# Residue and minimum temperature for slowly desorbing chlorides

A model cycle of atomic layer etching on AlGaN has two steps. Chlorination forms $q$ molecules of AlCl₃ per area, and a desorption step of length $t$ then removes chloride at constant temperature $T$. Chloride that stays behind is carried into the next cycle.

**Premises**

- Each molecule desorbs independently, with the first-order rate $k=\nu\,e^{-E/(k_BT)}$.
- The barrier $E$ and the prefactor $\nu$ do not depend on coverage or temperature.
- Every cycle forms the same $q$, whatever residue is present.
- Chloride leaves during the desorption step alone, and none returns to the surface.
- The first cycle starts on a surface free of chloride.

**Conventions**

- $r_n$ is the residue per area at the end of cycle $n$, and $r_*$ is its steady value.
- $\varepsilon$ is the permitted residue as a fraction of $q$, so the requirement reads $r_*\le\varepsilon q$.
- $E$ is an energy per molecule. $E_m=N_AE$ is the same barrier per mole.
- $\ln$ is the natural logarithm.

**Inputs**

| Quantity | Value | Status |
|---|---|---|
| Desorption time $t$ | 5 s | given |
| Permitted fraction $\varepsilon$ | 0.01 | given |
| Molar barrier $E_m$ | 100 kJ/mol | assumed |
| Prefactor $\nu$ | 10¹³ s⁻¹ | assumed |
| Chloride formed per cycle $q$ | 2 × 10¹⁴ cm⁻² | assumed |

The temperatures and residues below are therefore results of this model, not measured properties of AlCl₃ on AlGaN.

## Wrong attempt

> **This attempt is wrong. Its result must not be used.**
>
> The steady residue is $r_*=q/(e^{kt}-1)$. Keeping it at or below $\varepsilon q$ requires
>
> $$T\ge\frac{E}{k_B\Lambda},\qquad \Lambda=\ln\frac{\nu t}{\ln(1+1/\varepsilon)}.$$
>
> The logarithm is $\Lambda$ = 30.01.
>
> The barrier is 100 kJ/mol, so $E$ = 1.00 × 10⁵ J.
>
> With $k_B$ = 1.381 × 10⁻²³ J/K, the minimum temperature is 2.41 × 10²⁶ K.
>
> Conclusion: a stage at 410 K cannot desorb the chloride.

## The symptom

**Units.** The given barrier has the unit J/mol, but the attempt drops the mol⁻¹ without converting the value. With the unit kept, division by $k_B$ gives

$$\frac{\mathrm{J\,mol^{-1}}}{\mathrm{J\,K^{-1}}}=\mathrm{K\,mol^{-1}}.$$

The logarithm is a pure number and cannot remove the surplus mol⁻¹. The result is not a temperature.

**Back-substitution.** At the minimum temperature the residue must equal $\varepsilon q$. This fixes the product of rate and time at

$$kt=\ln(1+1/\varepsilon),$$

which is 4.62 here. Written per molecule, the barrier is 1.036 eV. Putting this barrier and the temperature from the wrong attempt into the rate law gives $kt$ = 5.00 × 10¹³. The alleged minimum does not return the limit from which it was calculated.

## The faulty line

The formula in the wrong attempt is sound. The fault lies in this line:

> The barrier is 100 kJ/mol, so $E$ = 1.00 × 10⁵ J.

It assigns the energy of one mole to one molecule. The Boltzmann constant belongs with an energy per molecule, so the line must read

$$E=\frac{E_m}{N_A}.$$

This gives $E$ = 1.661 × 10⁻¹⁹ J. Equivalently, the molar barrier can be kept and $k_B$ replaced by $R=N_Ak_B$, because

$$\frac{E}{k_BT}=\frac{E_m/N_A}{k_BT}=\frac{E_m}{RT}.$$

## Mended derivation

### 1. One desorption step

First-order desorption obeys $dN/ds=-kN$, where $N$ is the chloride per area and $s$ is the time since the step began. At constant temperature the solution is $N(s)=N(0)e^{-ks}$, so a fraction $e^{-kt}$ survives the step.

### 2. From one cycle to the next

Cycle $n$ begins with the old residue $r_{n-1}$, and chlorination adds $q$. After desorption,

$$r_n=(r_{n-1}+q)\,e^{-kt}.$$

With $r_0=0$, repeated insertion gives a geometric sum:

$$r_n=q\sum_{j=1}^{n}e^{-jkt}=q\,\frac{1-e^{-nkt}}{e^{kt}-1}.$$

The term with index $j$ is the chloride that has survived $j$ desorption steps.

### 3. Steady residue

For $kt>0$ the term $e^{-nkt}$ tends to zero as $n$ grows. The residue therefore rises towards

$$r_*=\frac{q}{e^{kt}-1}.$$

A balance confirms this. The amount present before desorption is $r_*+q=q/(1-e^{-kt})$. The fraction $1-e^{-kt}$ of it leaves, which is exactly $q$. In the steady state each cycle removes as much chloride as it forms.

Because $r_n<r_*$ for every finite $n$, a limit met by the steady residue is also met in all earlier cycles.

### 4. Condition on the rate

The requirement $r_*\le\varepsilon q$ means $e^{kt}-1\ge1/\varepsilon$, and hence

$$kt\ge\ln(1+1/\varepsilon).$$

### 5. Condition on the temperature

Inserting the rate law with the molar barrier gives

$$\nu t\,e^{-E_m/(RT)}\ge\ln(1+1/\varepsilon).$$

Taking logarithms gives $E_m/(RT)\le\Lambda$. For $\Lambda>0$ this can be solved for the temperature:

$$\boxed{T\ge T_{\min}=\frac{E_m}{R\Lambda}=\frac{E}{k_B\Lambda},\qquad \Lambda=\ln\frac{\nu t}{\ln(1+1/\varepsilon)}}$$

The condition $\Lambda>0$ means $\nu t>\ln(1+1/\varepsilon)$. If it fails, no finite temperature suffices, because $k<\nu$ for a positive barrier and $kt$ then stays below the required value.

### 6. Result for the model

For the 5 s desorption step, the minimum temperature is

**$T_{\min}$ = 400.7 K.**

The four stage temperatures below show how the residue changes around this value.

| Stage temperature (K) | $k$ (s⁻¹) | $kt$ | $r_*/q$ | Limit met? |
|---:|---:|---:|---:|:---|
| 380 | 0.180 | 0.898 | 0.687 | no |
| 390 | 0.404 | 2.02 | 0.153 | no |
| 400 | 0.874 | 4.37 | 0.0128 | no |
| 410 | 1.82 | 9.10 | 1.12 × 10⁻⁴ | yes |

## Size of the error

### In the minimum temperature

The wrong attempt uses the numerical value of $E_m$ where that of $E$ belongs. Its temperature is too large by the numerical value of the Avogadro constant in mol⁻¹:

$$\frac{T_{\text{wrong}}}{T_{\min}}=N_A\times 1\ \mathrm{mol}.$$

The factor is 6.022 × 10²³, or 23.8 orders of magnitude. It does not depend on the barrier, the prefactor, the time or the permitted residue, since all of these cancel in the ratio.

| | Minimum temperature (K) |
|---|---:|
| Wrong attempt | 2.41 × 10²⁶ |
| Mended calculation | 400.7 |

### In the predicted residue

The same slip can enter the rate at a fixed stage temperature. At 410 K it gives $\log_{10}(kt)$ = −7.67 × 10²⁴, whereas the mended rate gives $kt$ = 9.10.

The sum in step 2 shows what the slip predicts for the surface. Each of its $n$ terms is at least $e^{-nkt}$ and less than 1, so

$$nq\,e^{-nkt}\le r_n<nq.$$

With the faulty rate, $nkt$ is so small that both bounds agree to all printed figures. The faulty calculation therefore predicts that all chloride formed accumulates.

| After 50 cycles at 410 K | Residue (cm⁻²) |
|---|---:|
| Faulty rate | 1.00 × 10¹⁶ |
| Mended rate | 2.23 × 10¹⁰ |

The faulty residue is larger by a factor of 4.48 × 10⁵. It also reverses the decision: the stage at 410 K meets the limit in the mended model, but is rejected by the faulty one.

## Using the mended result

**Barrier.** At fixed $\nu$, $t$ and $\varepsilon$, the minimum temperature is proportional to the barrier. Raising $E_m$ by 10 kJ/mol raises $T_{\min}$ by

$$\Delta T_{\min}=\frac{\Delta E_m}{R\Lambda},$$

which is 40.1 K in this model.

**Desorption time.** Doubling $t$ adds $\ln2$ to $\Lambda$. The new minimum is

$$T_{\min}(2t)=T_{\min}(t)\,\frac{\Lambda}{\Lambda+\ln2},$$

or 391.7 K. The longer step lowers the required temperature by 9.05 K.

**Permitted residue.** Tightening $\varepsilon$ from 0.01 to 0.001 raises the minimum to 406.2 K, an increase of 5.46 K. The permitted fraction enters through a logarithm inside another logarithm.

A desorption step of 10 s reaches either permitted residue at a lower temperature than one of 5 s. The curves show $r_*/q$ against the stage temperature for these two times, with $E_m$ = 100 kJ/mol and $\nu$ = 10¹³ s⁻¹ held fixed. Where a curve crosses the horizontal line for $\varepsilon$ = 0.01 or 0.001, the temperature is the corresponding $T_{\min}$.

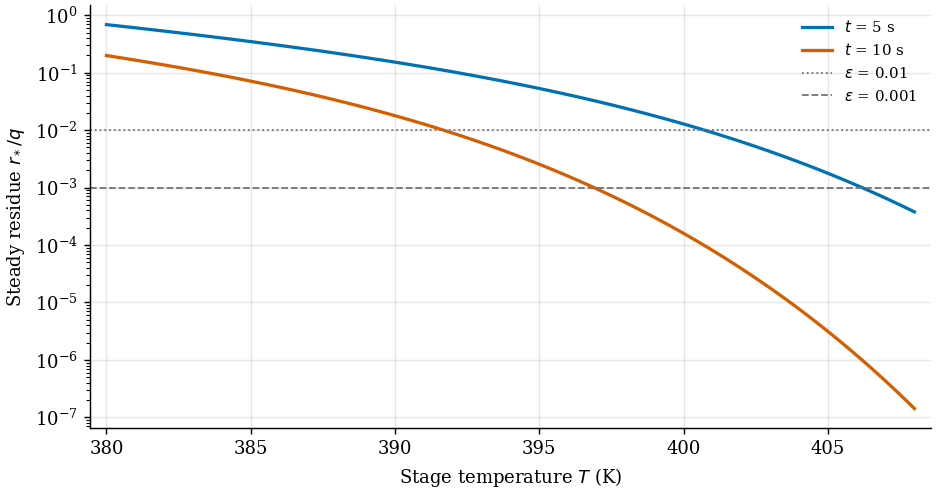

**Unit check before calculating a rate.** The exponent must be a pure number. Two pairings satisfy this:

| Barrier given as | Constant | Exponent |
|---|---|---|
| Energy per molecule, in J or eV | $k_B$ | $E/(k_BT)$ |
| Energy per mole, in J/mol or kJ/mol | $R$ | $E_m/(RT)$ |

At $T_{\min}$ both exponents equal $\Lambda$, here 30.01. Evaluating $E_m/(RT)$ with the given molar barrier at the calculated temperature therefore exposes a faulty conversion to $E$.